# When does the inductance of a clock line matter?

A metal line of length $l$ has series resistance $R$, loop inductance $L$ and capacitance $C$, each per unit length. All three are constant along the line and independent of frequency, and no current leaks through the dielectric. Position $x$ runs from the driver at $x=0$ to the far end at $x=l$. Two combinations recur:

$$v=\frac{1}{\sqrt{LC}},\qquad Z_0=\sqrt{\frac{L}{C}}.$$

The driver is an ideal voltage source. It raises its voltage linearly from $0$ to $V_0$ in the rise time $t_r$, so $t_r$ counts the full ramp. The far end is open. Before the ramp starts, the line carries neither voltage nor current.

Here "inductance matters" is defined by two demands:

1. The ramp is complete before its first echo returns to the driver. The rise time is then shorter than the round trip.
2. A sharp front that crosses the line once is reduced by a factor $e^{-\delta}$ with $\delta<1$.

The claim to be derived is

$$\boxed{\frac{t_r}{2\sqrt{LC}}<l<\frac{2}{R}\sqrt{\frac{L}{C}}},\qquad\text{a nonempty window if and only if } t_r<\frac{4L}{R}.$$

Two quantities are needed: the round-trip time and the exponent $\delta$. The first route follows a front along the line. The second finds both quantities from the standing waves of the line.

**Predict.** One bound contains $R$ and the other does not. Which demand produces which bound?

*Answer.* Demand 1 concerns travel time and gives the lower bound. Demand 2 concerns loss and gives the upper bound, which therefore contains $R$.

## Route 1: follow the front

Kirchhoff's laws for a short piece of line give the telegrapher's equations for the voltage $V(x,t)$ and the current $I(x,t)$, with $I$ positive towards the far end:

$$\frac{\partial V}{\partial x}=-L\frac{\partial I}{\partial t}-RI,\qquad \frac{\partial I}{\partial x}=-C\frac{\partial V}{\partial t}.$$

### Step 1. Separate the two directions

Define

$$a=\tfrac12(V+Z_0I),\qquad b=\tfrac12(V-Z_0I),$$

so that $V=a+b$ and $Z_0I=a-b$.

**Predict.** If $R$ were zero, what would each of $a$ and $b$ do?

*Answer.* Solve the telegrapher's equations for the time derivatives and use $1/C=vZ_0$ and $Z_0/L=v$. The sum and the difference become

$$\frac{\partial a}{\partial t}+v\frac{\partial a}{\partial x}=-\frac{R}{2L}(a-b),\qquad
\frac{\partial b}{\partial t}-v\frac{\partial b}{\partial x}=\frac{R}{2L}(a-b).$$

With $R=0$ the right-hand sides vanish. Then $a$ moves forward at speed $v$ and $b$ moves backward at speed $v$, both unchanged. Resistance damps the two waves and couples them.

### Step 2. Find the loss at the front

First let the driver jump from $0$ to $V_0$ at $t=0$. The front sits at $x=vt$, and the line ahead of it is at rest.

**Predict.** The coupling creates a backward wave $b$ behind the front. Does it alter the height of the front itself?

*Answer.* It does not. An observer who moves backward at speed $v$ meets the front coming the other way. Along this path $b$ changes at the finite rate $(R/2L)(a-b)$, and crossing the front takes no time, so $b$ cannot jump there. Since $b=0$ ahead of the front, $b=0$ immediately behind it as well. An observer who rides with the front therefore finds

$$\frac{da}{dt}=-\frac{R}{2L}a,\qquad a=V_0e^{-Rt/(2L)}.$$

The front reaches the far end at $t=l/v$. With $Lv=Z_0$, the exponent there is

$$\delta=\frac{R}{2L}\,\frac{l}{v}=\frac{Rl}{2Z_0}.$$

### Step 3. Carry the result over to a ramp

A ramp has no jump in voltage, but its slope $\partial V/\partial t$ at the driver jumps from $0$ to $V_0/t_r$ when the ramp starts and back to $0$ when it ends. The equations are linear with constant coefficients, so $\partial V/\partial t$ and $\partial I/\partial t$ obey the same equations as $V$ and $I$. Each jump in slope thus travels at speed $v$ and shrinks by the same factor $e^{-\delta}$ in one crossing.

### Step 4. Time the echo

At the open end $I=0$, which means $b=a$. The arriving jump is passed to the backward wave, which carries it home at speed $v$. The beginning of the ramp left at $t=0$, so its echo reaches the driver at

$$T=\frac{2l}{v}=2l\sqrt{LC}.$$

### Step 5. Impose the demands

Demand 1 reads $t_r<2l\sqrt{LC}$, hence $l>t_r/(2\sqrt{LC})$. Demand 2 reads $Rl/(2Z_0)<1$, hence $l<2Z_0/R=(2/R)\sqrt{L/C}$.

**Predict.** Both bounds contain $C$. Does the condition for a nonempty window contain it too?

*Answer.* A length between the bounds exists exactly when the lower one is smaller than the upper one:

$$\frac{t_r}{2\sqrt{LC}}<\frac{2}{R}\sqrt{\frac{L}{C}}.$$

Multiplication by the positive quantity $2\sqrt{LC}$ gives $t_r<4L/R$. The capacitance has cancelled. This completes the first derivation.

## Route 2: let the standing waves decide

This route starts again from the telegrapher's equations and uses no moving front.

### Step 1. Find the modes

Differentiate the first telegrapher's equation with respect to $x$ and eliminate $I$ with the second:

$$\frac{\partial^2V}{\partial x^2}=LC\frac{\partial^2V}{\partial t^2}+RC\frac{\partial V}{\partial t}.$$

Once the driver has settled at $V_0$, the deviation $u=V-V_0$ obeys the same equation. The ideal source imposes $u=0$ at $x=0$. The open end imposes $\partial u/\partial x=0$ at $x=l$, because $I$ and $\partial I/\partial t$ vanish there.

**Predict.** Which sine waves fit these two ends?

*Answer.* The function $\sin kx$ satisfies the first condition, and the second requires $\cos kl=0$. So

$$k_n=\frac{q_n}{l},\qquad q_n=\left(n+\tfrac12\right)\pi,\qquad n=0,1,2,\dots$$

By Sturm–Liouville theory these sines form a complete set on the line. Insert $u=e^{st}\sin k_nx$:

$$LCs^2+RCs+k_n^2=0,\qquad s=-\frac{R}{2L}\pm i\omega_n,\qquad
\omega_n=\sqrt{\frac{k_n^2}{LC}-\left(\frac{R}{2L}\right)^2}.$$

For every length, $\omega_n$ is real once $n$ is large enough, and all such modes decay at the same rate $R/(2L)$.

### Step 2. Read the round trip from the frequencies

A sum of finitely many modes is smooth. A jump, in the voltage or in its slope, therefore resides in the tail of the series, $n\to\infty$.

**Predict.** After what time do all the modes in this tail come back in step?

*Answer.* For large $n$ the spacing of neighbouring frequencies tends to $\pi/(l\sqrt{LC})$. Neighbours are back in step when this spacing times the elapsed time is a multiple of $2\pi$. The smallest such time is

$$T=2l\sqrt{LC}.$$

To check the phase itself, put $\delta=\dfrac{R}{2L}\,l\sqrt{LC}$. Then

$$\omega_nT=2\sqrt{q_n^2-\delta^2}=2q_n-\frac{2\delta^2}{q_n+\sqrt{q_n^2-\delta^2}}\;\longrightarrow\;(2n+1)\pi,$$

in the sense that the difference of the two sides tends to zero. Both factors $e^{\pm i\omega_nT}$ approach $-1$. After the time $T$ the jump is back where it began, inverted and multiplied by $e^{-RT/(2L)}$. The inversion belongs to $u$, which the source holds at zero. So $T$ is the round-trip time.

### Step 3. Read the loss from the decay rate

The wave equation is unchanged when $x$ is replaced by $-x$, so the outward and the homeward crossing take equal times. One crossing lasts

$$\tau=\frac T2=l\sqrt{LC}.$$

During this time the common decay rate produces the exponent

$$\frac{R\tau}{2L}=\frac{Rl}{2}\sqrt{\frac CL}=\frac{Rl}{2Z_0},$$

which is the quantity $\delta$ introduced in Step 2.

### Step 4. Impose the demands on the crossing time

Demand 1 is $t_r<2\tau$. Demand 2 is $R\tau/(2L)<1$. Together they form a window in time:

$$\frac{t_r}{2}<\tau<\frac{2L}{R}.$$

**Predict.** What does this window say before any length is computed?

*Answer.* It is nonempty if and only if $t_r<4L/R$. The capacitance has not appeared. It enters when time is converted to length through $l=\tau/\sqrt{LC}$:

$$\frac{t_r}{2\sqrt{LC}}<l<\frac{2L}{R\sqrt{LC}}=\frac2R\sqrt{\frac LC}.$$

This completes the second derivation. It also shows how the modes behave under demand 2. Since $\delta<1<\pi/2=q_0$, every $\omega_n$ is real, so every mode oscillates as it decays.

## Numbers for a clock spine

A model aluminium clock spine has the assumed values $R=$ 5 Ω/mm, $L=$ 0.5 nH/mm and $C=$ 0.25 pF/mm. The rise time is 100 ps. The results below belong to this model.

**Predict.** Compute $4L/R$ first. Is there a window?

*Answer.* The ceiling on the rise time is $4L/R=$ 400 ps. The given edge is faster, so the window exists. With $Z_0=$ 44.7 Ω and a delay per length $\sqrt{LC}=$ 11.2 ps/mm, it extends from 4.47 mm to 17.9 mm.

The plot below shows both bounds on the length against the rise time, with $R=$ 5 Ω/mm, $L=$ 0.5 nH/mm and $C=$ 0.25 pF/mm held fixed. Inductance matters above the rising line and below the horizontal one. This window narrows as the edge slows, and it closes where the two lines cross, at $t_r=4L/R$.

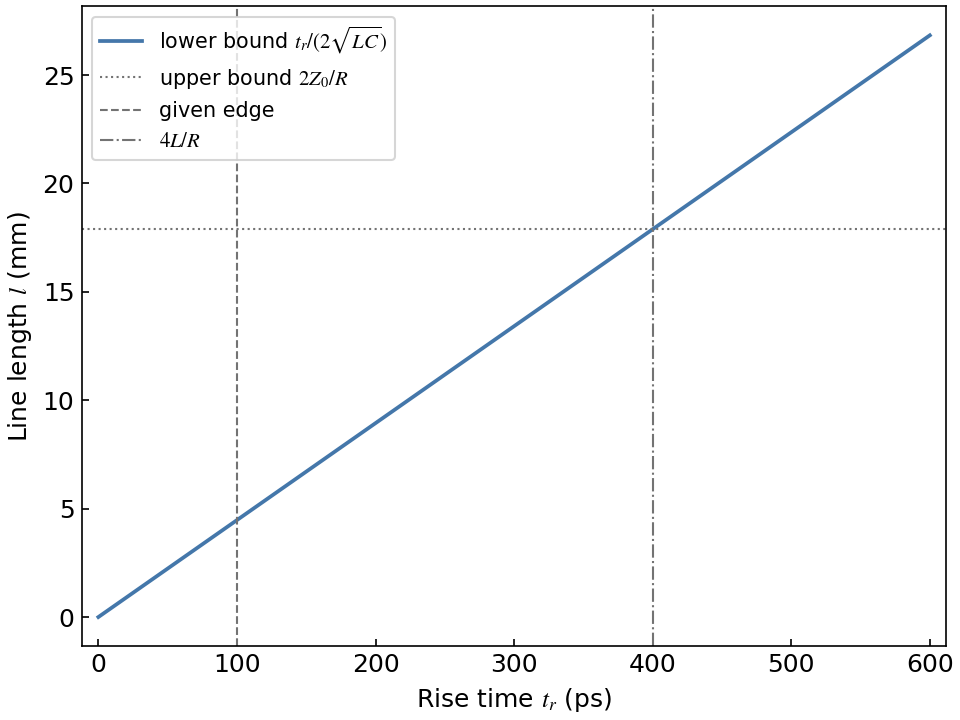

Three lengths test the two demands separately:

| Length (mm) | Round trip (ps) | Exponent $\delta$ | Outcome |
|---|---|---|---|
| 2 | 44.7 | 0.112 | fails demand 1 |
| 10 | 224 | 0.559 | meets both |
| 25 | 559 | 1.40 | fails demand 2 |

## A numerical meeting of the routes

Take the line of 10 mm and let the driver jump from $0$ to $V_0$ at $t=0$. Route 1 predicts the far-end voltage at the moment of arrival. It is $0$ immediately before, and $a+b=2a=2V_0e^{-\delta}$ immediately after.

Route 2 predicts the same voltage as a series. The initial state is $u=-V_0$ with $\partial u/\partial t=0$, and $1=\sum_n(2/q_n)\sin k_nx$ inside the line. With $w_n=\omega_n\tau=\sqrt{q_n^2-\delta^2}$ and $\sin k_nl=(-1)^n$,

$$\frac{V(l,\tau)}{V_0}=1-e^{-\delta}\sum_{n=0}^{\infty}\frac{2(-1)^n}{q_n}\left(\cos w_n+\delta\,\frac{\sin w_n}{w_n}\right).$$

**Predict.** To which value does the series converge at the instant of the jump?

*Answer.* The Fourier series of a piecewise smooth function, such as the square wave of the lossless line, converges to the midpoint of a jump. Resistance changes the terms, apart from the common factor $e^{-\delta}$, by amounts of order $1/n^2$. Their sum is continuous in time, so the midpoint rule survives. The series should give half of $2e^{-\delta}$, which is $e^{-\delta}$.

For the summation, subtract $(2\delta+\delta^2)/q_n^2$ from each term and add back the total $\delta+\delta^2/2$, which follows from $\sum_n1/q_n^2=1/2$. A partial sum then gives $V(l,\tau)/V_0=$ 0.57177, while $e^{-\delta}=$ 0.57177.

## What each route assumes

**Both routes** assume constant $R$, $L$ and $C$, no leakage, an open far end, and the two demands as the definition of "matters". The thresholds $T=t_r$ and $\delta=1$ come from that definition, not from the telegrapher's equations.

**Route 1** also assumes that the line ahead of the front is at rest. This makes $b=0$ at the front and isolates the decay of $a$. The ideal source sets the launched height $V_0$. Neither $T$ nor $\delta$ depends on that height, so a resistor in series with the source would leave both bounds unchanged.

**Route 2** uses the ideal source more strongly, because the condition $u=0$ at the driver selects the wave numbers $k_n$. It also assumes that the deviation can be expanded in the modes and that a jump is governed by the tail of that expansion. It needs no state of rest to obtain $T$ and $\delta$. The rest state enters in the numerical comparison, where it fixes the coefficients of the series.

## Try it yourself

**1.** The edge of the model spine is slowed to 500 ps. Find both bounds.

*Answer.* The lower bound rises to 22.4 mm, while the upper bound stays at 17.9 mm. No length meets both demands, in agreement with $t_r>4L/R$.

**2.** The capacitance per length is doubled at fixed $R$, $L$ and $t_r$. What happens to the window?

*Answer.* Both bounds contain $1/\sqrt C$, so both shrink by the factor $1/\sqrt2$. Their ratio remains $4L/(Rt_r)$, and a window that existed before still exists.

**3.** The resistance per length is doubled instead. Which bound moves?

*Answer.* The upper bound is halved and the lower bound stays. The ceiling on the rise time falls to $2L/R$ in terms of the original $R$, which is 200 ps for the model spine.